# Biorthonormal transformation for RASSI matrix elements

Restricted active space state interaction (RASSI) needs matrix elements between two multiconfigurational states, each expanded in its own orthonormal orbitals. This page derives a change of both orbital sets and both configuration interaction (CI) vectors that leaves the states unchanged and makes the Slater–Condon rules apply to them.

## 1. Conventions and premises

Let $\psi=(\psi_1,\dots,\psi_n)$ be a row of linearly independent real spatial orbitals, shared by both spins. An occupation pattern $I$ consists of a list $I_\alpha$ of orbitals with $\alpha$ spin and a list $I_\beta$ with $\beta$ spin. The Slater determinant $\Phi_I[\psi]$ of $N$ electrons has the prefactor $1/\sqrt{N!}$ and contains first the $\alpha$ and then the $\beta$ spin orbitals, each in ascending order.

The operator $a^\dagger_{p\sigma}$ inserts the label $p\sigma$ into a pattern and $a_{p\sigma}$ deletes it, each with the sign from reordering. Because they act on labels, they have the same matrices and the usual anticommutation relations for any orbital set, orthogonal or not. We define

$$E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma},\qquad \hat n_p=E_{pp}.$$

Thus $E_{pq}$ replaces orbital $q$ by orbital $p$, one electron at a time. We call it a **de-excitation** when $p<q$.

**P1 (states).** The states

$$\Psi_A=\sum_I c^A_I\,\Phi_I[\varphi^A],\qquad \Psi_B=\sum_J c^B_J\,\Phi_J[\varphi^B]$$

have real coefficients and the same numbers of $\alpha$ and of $\beta$ electrons. Each set $\varphi^A$, $\varphi^B$ consists of $n$ orthonormal orbitals, inactive and active; the virtual orbitals are left out. The sets need not span the same space. Their mixed overlap is $S_{pq}=\langle\varphi^A_p|\varphi^B_q\rangle$.

**P2 (closure).** Both CI vectors lie in a space $\mathcal V$ that is spanned by occupation patterns and closed under de-excitation: $E_{pq}\mathcal V\subseteq\mathcal V$ for all $p<q$.

**P3 (pivots).** The leading principal minors $D_k$ of $S$, the determinants of its upper left $k\times k$ blocks, are nonzero for $k=1,\dots,n$. We set $D_0=1$.

By Löwdin's formula, the overlap of two determinants is the determinant of their spin-orbital overlaps. Orthogonality of the spin functions splits it into two factors:

$$\langle\Phi_I[\varphi^A]|\Phi_J[\varphi^B]\rangle=\det S[I_\alpha,J_\alpha]\;\det S[I_\beta,J_\beta].\tag{1}$$

Here $S[I_\alpha,J_\alpha]$ is the submatrix with rows $I_\alpha$ and columns $J_\alpha$. With $M$ patterns in $\mathcal V$, a direct evaluation of $\langle\Psi_A|\Psi_B\rangle$ has $M^2$ such terms. Formula (1) needs no orthogonality within either set, so it reduces to $\delta_{IJ}$ as soon as the mixed overlap is the unit matrix. Two sets with this property are called **biorthonormal**.

## 2. CAS and RAS spaces are closed

Number the inactive orbitals first. A complete active space (CAS) contains all patterns in which these orbitals are doubly occupied. Take $p<q$. If $p$ is inactive, $E_{pq}$ gives zero by the Pauli principle. If $p$ is active, so is $q$, and the inactive shell stays full. Hence a CAS satisfies P2.

A restricted active space (RAS) divides the active orbitals into RAS1, RAS2 and RAS3, numbered in this order. It sets upper limits on the number of holes in RAS1 and of electrons in RAS3. A de-excitation cannot take an electron out of RAS1, because the earlier orbitals are full. It cannot bring an additional electron into RAS3, because no later orbitals exist. Both limits remain satisfied, so a RAS satisfies P2 as well.

## 3. Biorthonormal orbitals from an LU factorisation

Write $S=LU$, with $L$ lower triangular with unit diagonal and $U$ upper triangular. Comparing the elements of both sides gives, for $k=1,\dots,n$ in turn,

$$U_{kq}=S_{kq}-\sum_{m<k}L_{km}U_{mq}\quad(q\ge k),$$

$$L_{pk}=\frac{1}{U_{kk}}\Big(S_{pk}-\sum_{m<k}L_{pm}U_{mk}\Big)\quad(p>k).\tag{2}$$

The upper left $k\times k$ block of $S$ is the product of the corresponding blocks of $L$ and $U$. Therefore $D_k=U_{11}\cdots U_{kk}$ and $U_{kk}=D_k/D_{k-1}$. By P3 no divisor in (2) vanishes, and both factors are invertible.

Define new orbitals by

$$\tilde\varphi^A=\varphi^AC_A,\quad C_A=(L^{\mathsf T})^{-1};\qquad \tilde\varphi^B=\varphi^BC_B,\quad C_B=U^{-1}.\tag{3}$$

Their mixed overlap is

$$C_A^{\mathsf T}SC_B=L^{-1}LU\,U^{-1}=\mathbf 1,\tag{4}$$

so the new sets are biorthonormal. The inverse of an upper triangular matrix is upper triangular, so both $C_A$ and $C_B$ have this form. With the block labels c for inactive and a for active orbitals,

$$C=\begin{pmatrix}C_{\rm cc}&C_{\rm ca}\\0&C_{\rm aa}\end{pmatrix}.$$

The zero block means that no active orbital is mixed into an inactive one.

To re-expand the states we need the old orbitals in terms of the new ones. With $T=C^{-1}$, that is $T_A=L^{\mathsf T}$ and $T_B=U$,

$$\varphi_k=T_{kk}\,\tilde\varphi_k+\sum_{p<k}T_{pk}\,\tilde\varphi_p .\tag{5}$$

## 4. Transforming the CI vectors

The two states are treated separately and in the same way, so we drop the state label.

### Step 1: one orbital at a time

Introduce the intermediate sets

$$\psi^{(k)}=(\tilde\varphi_1,\dots,\tilde\varphi_k,\varphi_{k+1},\dots,\varphi_n),\qquad k=0,\dots,n.$$

They run from $\psi^{(0)}=\varphi$ to $\psi^{(n)}=\tilde\varphi$. Each is linearly independent, because by (5) the first $k$ new orbitals span the same space as the first $k$ old ones.

The sets $\psi^{(k-1)}$ and $\psi^{(k)}$ differ in orbital $k$ alone, and every orbital on the right of (5) belongs to $\psi^{(k)}$. A determinant is linear in each of its orbitals. A determinant of $\psi^{(k-1)}$ is therefore expanded in those of $\psi^{(k)}$ by the substitution

$$a^\dagger_{k\sigma}\;\longrightarrow\;T_{kk}\,a^\dagger_{k\sigma}+\sum_{p<k}T_{pk}\,a^\dagger_{p\sigma}\tag{6}$$

for both spins, with all other creation operators unchanged.

### Step 2: the operator of one replacement

Define

$$X_k=\sum_{p<k}\frac{T_{pk}}{T_{kk}}E_{pk},\qquad R_k=e^{X_k}\,T_{kk}^{\hat n_k}.$$

The right-hand factor acts first. It multiplies a pattern by $1$, $T_{kk}$ or $T_{kk}^2$ according to the occupation of orbital $k$, so

$$T_{kk}^{\hat n_k}\,a^\dagger_{q\sigma}\,T_{kk}^{-\hat n_k}=T_{kk}^{\delta_{qk}}\,a^\dagger_{q\sigma}.$$

The anticommutation relations give $[E_{pk},a^\dagger_{q\sigma}]=\delta_{qk}\,a^\dagger_{p\sigma}$, and hence

$$[X_k,a^\dagger_{q\sigma}]=\delta_{qk}\sum_{p<k}\frac{T_{pk}}{T_{kk}}\,a^\dagger_{p\sigma}.$$

The right side contains no $a^\dagger_{k\sigma}$ and thus commutes with $X_k$. The commutator expansion of $e^{X_k}a^\dagger_{q\sigma}e^{-X_k}$ consequently ends after the first commutator. Combining the two factors,

$$R_k\,a^\dagger_{k\sigma}R_k^{-1}=T_{kk}\,a^\dagger_{k\sigma}+\sum_{p<k}T_{pk}\,a^\dagger_{p\sigma},\qquad R_k\,a^\dagger_{q\sigma}R_k^{-1}=a^\dagger_{q\sigma}\quad(q\ne k).$$

This is the substitution (6). A pattern is a product of creation operators on the vacuum, and $R_k$ leaves the vacuum unchanged. Inserting $R_k^{-1}R_k$ between neighbouring operators shows that $R_k$ performs (6) on the whole pattern. It follows that

$$\sum_Ic^{(k-1)}_I\Phi_I[\psi^{(k-1)}]=\sum_Ic^{(k)}_I\Phi_I[\psi^{(k)}],\qquad c^{(k)}=R_k\,c^{(k-1)}.$$

### Step 3: the exponential is a polynomial

Each term of $X_k$ removes an electron from orbital $k$, and none puts one back. The orbital holds at most two electrons, so $X_k^3=0$. With $c^{(0)}=c$ and $\tilde c=c^{(n)}$,

$$R_k=\Big(1+X_k+\tfrac12X_k^2\Big)\,T_{kk}^{\hat n_k},\qquad \tilde c=R_n\cdots R_2R_1\,c.\tag{7}$$

### Step 4: the vector stays in the CI space

The factor $T_{kk}^{\hat n_k}$ rescales patterns, and $X_k$ is a sum of de-excitations. By P2 both map $\mathcal V$ into itself. Every intermediate vector therefore lies in $\mathcal V$, no coefficient is discarded, and

$$\Psi=\sum_{I\in\mathcal V}\tilde c_I\,\Phi_I[\tilde\varphi]\tag{8}$$

holds exactly. Each $E_{pq}$ commutes with the total spin, so the spin quantum numbers are preserved at every step.

The triangular form of $T$ ensures that the terms of $X_k$ are de-excitations. An element $T_{pk}$ with $p$ active and $k$ inactive would call for an operator $E_{pk}$ that opens a hole in the inactive shell and leads out of $\mathcal V$.

Equation (7) applies each $X_k$ twice. Each $X_k$ has fewer than $n$ terms, and each term turns a pattern into at most two patterns. The transformation thus takes at most of order $n^2M$ multiplications.

### The inactive orbitals

For inactive $k$, the occupation is 2 and $X_k$ gives zero on $\mathcal V$, so $R_k$ multiplies the vector by $T_{kk}^2$. All inactive steps together give $(\det T_{\rm cc})^2$, which is 1 for state $A$ and $(\det S_{\rm cc})^2$ for state $B$. For active $k$, the terms of $X_k$ with inactive $p$ give zero, so these steps are fixed by $T_{\rm aa}$.

In blocks, $S=LU$ reads $S_{\rm cc}=L_{\rm cc}U_{\rm cc}$, $S_{\rm ca}=L_{\rm cc}U_{\rm ca}$, $S_{\rm ac}=L_{\rm ac}U_{\rm cc}$ and $S_{\rm aa}=L_{\rm ac}U_{\rm ca}+L_{\rm aa}U_{\rm aa}$. The first three relations give $L_{\rm ac}U_{\rm ca}=S_{\rm ac}S_{\rm cc}^{-1}S_{\rm ca}$, so

$$L_{\rm aa}U_{\rm aa}=S_{\rm aa}-S_{\rm ac}S_{\rm cc}^{-1}S_{\rm ca}.\tag{9}$$

The inactive–active overlaps therefore reach the CI vectors through this Schur complement.

## 5. Overlaps and transition densities

By (1) and (4), $\langle\Phi_I[\tilde\varphi^A]|\Phi_J[\tilde\varphi^B]\rangle=\delta_{IJ}$. Inserting (8) for both states gives

$$\boxed{\;\langle\Psi_A|\Psi_B\rangle=\tilde c_A^{\mathsf T}\,\tilde c_B\;}\tag{10}$$

Now take the spin-free operators $\hat h=\sum_ih(i)$ and $\hat g=\tfrac12\sum_{i\ne j}g(i,j)$, where $i,j$ label electrons and $g$ is a symmetric function of two positions. Define the one-electron operators

$$e_{pq}=|\tilde\varphi^B_p\rangle\langle\tilde\varphi^A_q|,\qquad P=\sum_pe_{pp}.$$

Biorthonormality has three consequences.

1. Since $e_{pq}\tilde\varphi^B_r=\delta_{qr}\tilde\varphi^B_p$, the sum $\sum_ie_{pq}(i)$ acts on the determinants of $\tilde\varphi^B$ as $E_{pq}$.
2. Since $e_{pq}e_{rs}=\delta_{qr}e_{ps}$, removing the terms $i=j$ from a product of two such sums shows that $\sum_{i\ne j}e_{pq}(i)\,e_{rs}(j)$ acts as $E_{pq}E_{rs}-\delta_{qr}E_{ps}$.
3. Since $P\tilde\varphi^B_q=\tilde\varphi^B_q$ and $P^\dagger\tilde\varphi^A_p=\tilde\varphi^A_p$, we have $P(i)\Psi_B=\Psi_B$ and $P(i)^\dagger\Psi_A=\Psi_A$ for each electron.

By the third property, factors $P$ can be placed on both sides of an operator without changing its matrix element between $\Psi_A$ and $\Psi_B$. This holds even when the two orbital sets span different spaces. Writing out $P$ gives

$$PhP=\sum_{pq}\tilde h_{pq}\,e_{pq},\qquad P(i)P(j)\,g\,P(i)P(j)=\sum_{pqrs}\tilde g_{pqrs}\,e_{pq}(i)\,e_{rs}(j),$$

with the mixed integrals

$$\tilde h_{pq}=\langle\tilde\varphi^A_p|h|\tilde\varphi^B_q\rangle,\qquad \tilde g_{pqrs}=\iint\tilde\varphi^A_p(1)\,\tilde\varphi^B_q(1)\,g(1,2)\,\tilde\varphi^A_r(2)\,\tilde\varphi^B_s(2)\,d^3r_1\,d^3r_2 .$$

The first two properties and the unit overlap matrix of the determinants then give

$$\boxed{\;\langle\Psi_A|\hat h+\hat g|\Psi_B\rangle=\sum_{pq}\tilde h_{pq}\,\tilde\gamma_{pq}+\tfrac12\sum_{pqrs}\tilde g_{pqrs}\,\tilde\Gamma_{pqrs}\;}\tag{11}$$

with the transition density matrices

$$\tilde\gamma_{pq}=\tilde c_A^{\mathsf T}E_{pq}\,\tilde c_B,\qquad \tilde\Gamma_{pqrs}=\tilde c_A^{\mathsf T}\big(E_{pq}E_{rs}-\delta_{qr}E_{ps}\big)\tilde c_B.\tag{12}$$

The product $E_{pq}E_{rs}$ is formed in the space of all patterns of the $n$ orbitals. The matrices $E_{pq}$ are those of an orthonormal basis, so (11) and (12) are the ordinary Slater–Condon rules with mixed integrals. Because $p$ and $q$ refer to different orbital sets, symmetry under their exchange may not be assumed.

In the original orbitals, $h_{pq}=\langle\varphi^A_p|h|\varphi^B_q\rangle$ and $\tilde h=C_A^{\mathsf T}hC_B$. Substitution into (11) gives

$$\langle\Psi_A|\hat h|\Psi_B\rangle=\sum_{pq}h_{pq}\gamma_{pq},\qquad \gamma=C_A\,\tilde\gamma\,C_B^{\mathsf T}.\tag{13}$$

These results rest on P1–P3, which make no demand that the orbitals or the CI coefficients be optimised.

## 6. Illustration: a water model at two geometries

### Model

We describe the four electrons of the two O–H bonds of the process gas H₂O by one inactive orbital and a CAS of two electrons in two orbitals. All parameters are assumed, and the results are those of the model.

The oxygen is at the origin, and the active bond, of length $r$, points along $x$. The other bond has the assumed length 1.0 Å and lies in the $xy$ plane at an angle $\theta$ to the first. The assumed geometries are $r$ = 1.0 Å, $\theta$ = 105° for $A$ and $r$ = 1.2 Å, $\theta$ = 110° for $B$.

The basis consists of three normalised Gaussians $\chi_\mu\propto\exp(-\zeta|\mathbf r-\mathbf R_\mu|^2)$ with an assumed $\zeta$ = 3 Å⁻². They are centred at the midpoint of the other bond, at $x=r/4$ on the active bond, and on its hydrogen at $x=r$. The Gaussian product theorem gives, within one geometry or between the two,

$$\langle\chi|\chi'\rangle=e^{-\zeta|\mathbf R-\mathbf R'|^2/2},\qquad \langle\chi|x|\chi'\rangle=\tfrac12(R_x+R'_x)\,\langle\chi|\chi'\rangle.$$

Gram–Schmidt orthonormalisation in this order yields the inactive orbital $\varphi_1$ and two functions $u$ and $v$. The active electrons have the model Hamiltonian

$$H=\Delta\,\hat n_v-\tau\,(E_{uv}+E_{vu})+G\,(\hat n_{u\alpha}\hat n_{u\beta}+\hat n_{v\alpha}\hat n_{v\beta}),\qquad \tau=K\langle\chi_2|\chi_3\rangle,$$

where $\hat n_{u\alpha}$ counts the $\alpha$ electrons in $u$. The assumed values are $\Delta$ = 2 eV, $G$ = 8 eV and $K$ = 10 eV. The active orbitals diagonalise the one-electron part:

$$\varphi_2=u\cos\omega+v\sin\omega,\qquad \varphi_3=-u\sin\omega+v\cos\omega,\qquad \omega=\tfrac12\arctan(2\tau/\Delta).$$

Let $c_{pq}$, with $p,q\in\{2,3\}$, multiply the determinant $|1\alpha\;p\alpha\;1\beta\;q\beta|$. At each geometry we take the normalised lowest eigenvector of $H$ with $c_{22}>0$. It has $c_{23}=c_{32}$ and is a singlet.

### Factorisation

The mixed overlap and its factors from (2) are

$$S=\begin{pmatrix} 0.9972 & 0.0195 & -0.0151 \\ -0.0173 & 0.9873 & -0.0236 \\ 0.0091 & -0.0164 & 0.9544 \end{pmatrix},$$

$$T_A=L^{\mathsf T}=\begin{pmatrix} 1 & -0.0174 & 0.0091 \\ 0 & 1 & -0.0168 \\ 0 & 0 & 1 \end{pmatrix},\qquad T_B=U=\begin{pmatrix} 0.9972 & 0.0195 & -0.0151 \\ 0 & 0.9876 & -0.0238 \\ 0 & 0 & 0.9541 \end{pmatrix}.$$

The three pivots are positive, so P3 is satisfied.

### Replacements

In this space $R_1$ multiplies all coefficients by $T_{11}^2$. Next, $R_2$ multiplies $c_{22}$ by $T_{22}^2$ and $c_{23}$ by $T_{22}$. Finally, $R_3$ makes the simultaneous replacements

$$c_{22}\to c_{22}+2T_{23}c_{23}+T_{23}^2c_{33},\qquad c_{23}\to T_{33}(c_{23}+T_{23}c_{33}),\qquad c_{33}\to T_{33}^2c_{33}.$$

For state $A$ the first two steps change nothing, because $T_A$ has unit diagonal.

| Vector | $c_{22}$ | $c_{23}=c_{32}$ | $c_{33}$ |
|---|---|---|---|
| $A$, original | 0.97221 | 0.07896 | -0.20575 |
| $A$, after $R_3$ | 0.96950 | 0.08242 | -0.20575 |
| $B$, original | 0.94267 | 0.14065 | -0.26797 |
| $B$, after $R_1$ | 0.93731 | 0.13985 | -0.26645 |
| $B$, after $R_2$ | 0.91422 | 0.13811 | -0.26645 |
| $B$, after $R_3$ | 0.90749 | 0.13784 | -0.24256 |

### Overlap and transition density

Equation (10) gives

$$\langle\Psi_A|\Psi_B\rangle=\tilde c^A_{22}\tilde c^B_{22}+2\,\tilde c^A_{23}\tilde c^B_{23}+\tilde c^A_{33}\tilde c^B_{33}= 0.95244 .$$

The direct route through (1) uses the original vectors and the minors $W_{pr}=S_{11}S_{pr}-S_{1r}S_{p1}$. Its 16 terms give the same value:

$$\sum_{pqrs}c^A_{pq}\,W_{pr}W_{qs}\,c^B_{rs}= 0.95244 .$$

The scalar product of the original CI vectors, which amounts to setting $S=\mathbf 1$, has the larger value 0.99382.

The transformation of the CI vectors that leads to (10) matters more as the two geometries move apart. The plot shows the overlap against the bond length $r$ of state $B$ at $\theta$ = 110°, with state $A$ fixed at $r$ = 1.0 Å and $\theta$ = 105°. The curves from (10) and from the direct sum coincide, whereas the scalar product of the original vectors ignores the change of the orbitals and falls too slowly as the bond is stretched.

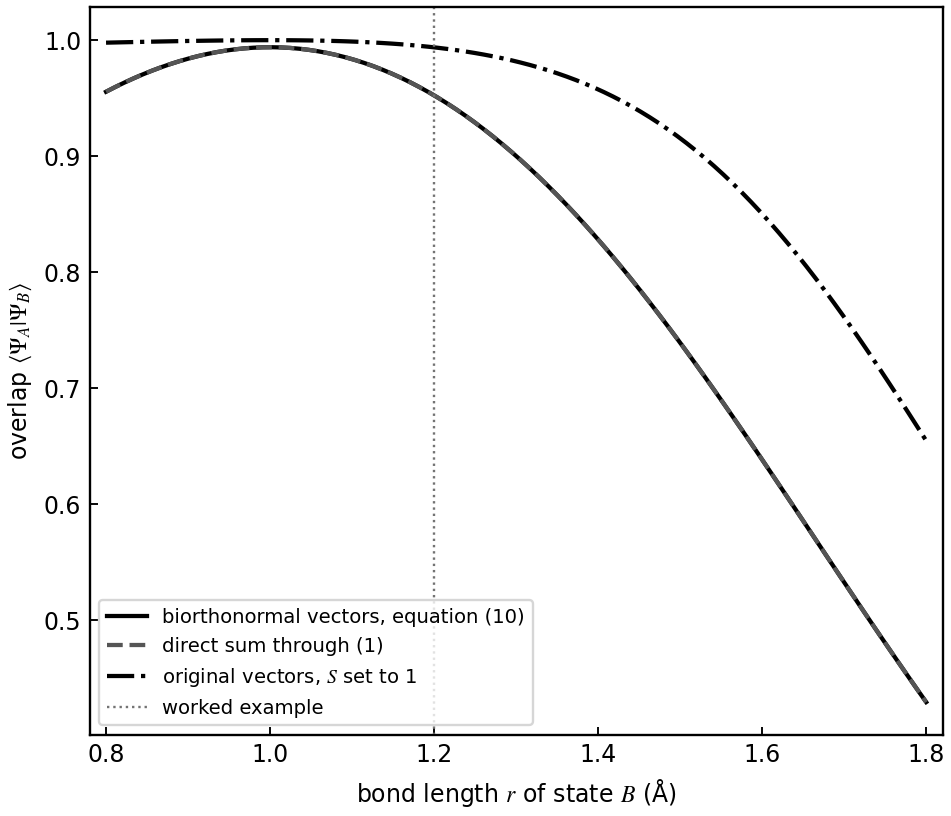

From (12), the one-electron transition density is

$$\tilde\gamma=\begin{pmatrix} 1.9049 & 0 & 0 \\ 0 & 1.7823 & 0.2273 \\ 0 & 0.0929 & 0.1225 \end{pmatrix}.$$

It is not symmetric, and its trace, 3.8098, equals $4\langle\Psi_A|\Psi_B\rangle$, as $\sum_pE_{pp}=N$ requires. With $h=x$, equation (13) gives $\langle\Psi_A|\sum_ix_i|\Psi_B\rangle$ = 1.23914 Å.

This element also follows from (1). The operator $\prod_i(1+\lambda x_i)$ multiplies every orbital of $\Psi_B$ by $1+\lambda x$, so its matrix element is the direct sum with $S_{pq}$ replaced by $S_{pq}+\lambda x_{pq}$. The derivative of that sum at $\lambda=0$ is the matrix element of $\sum_ix_i$ and equals 1.23914 Å, in agreement with the biorthonormal result.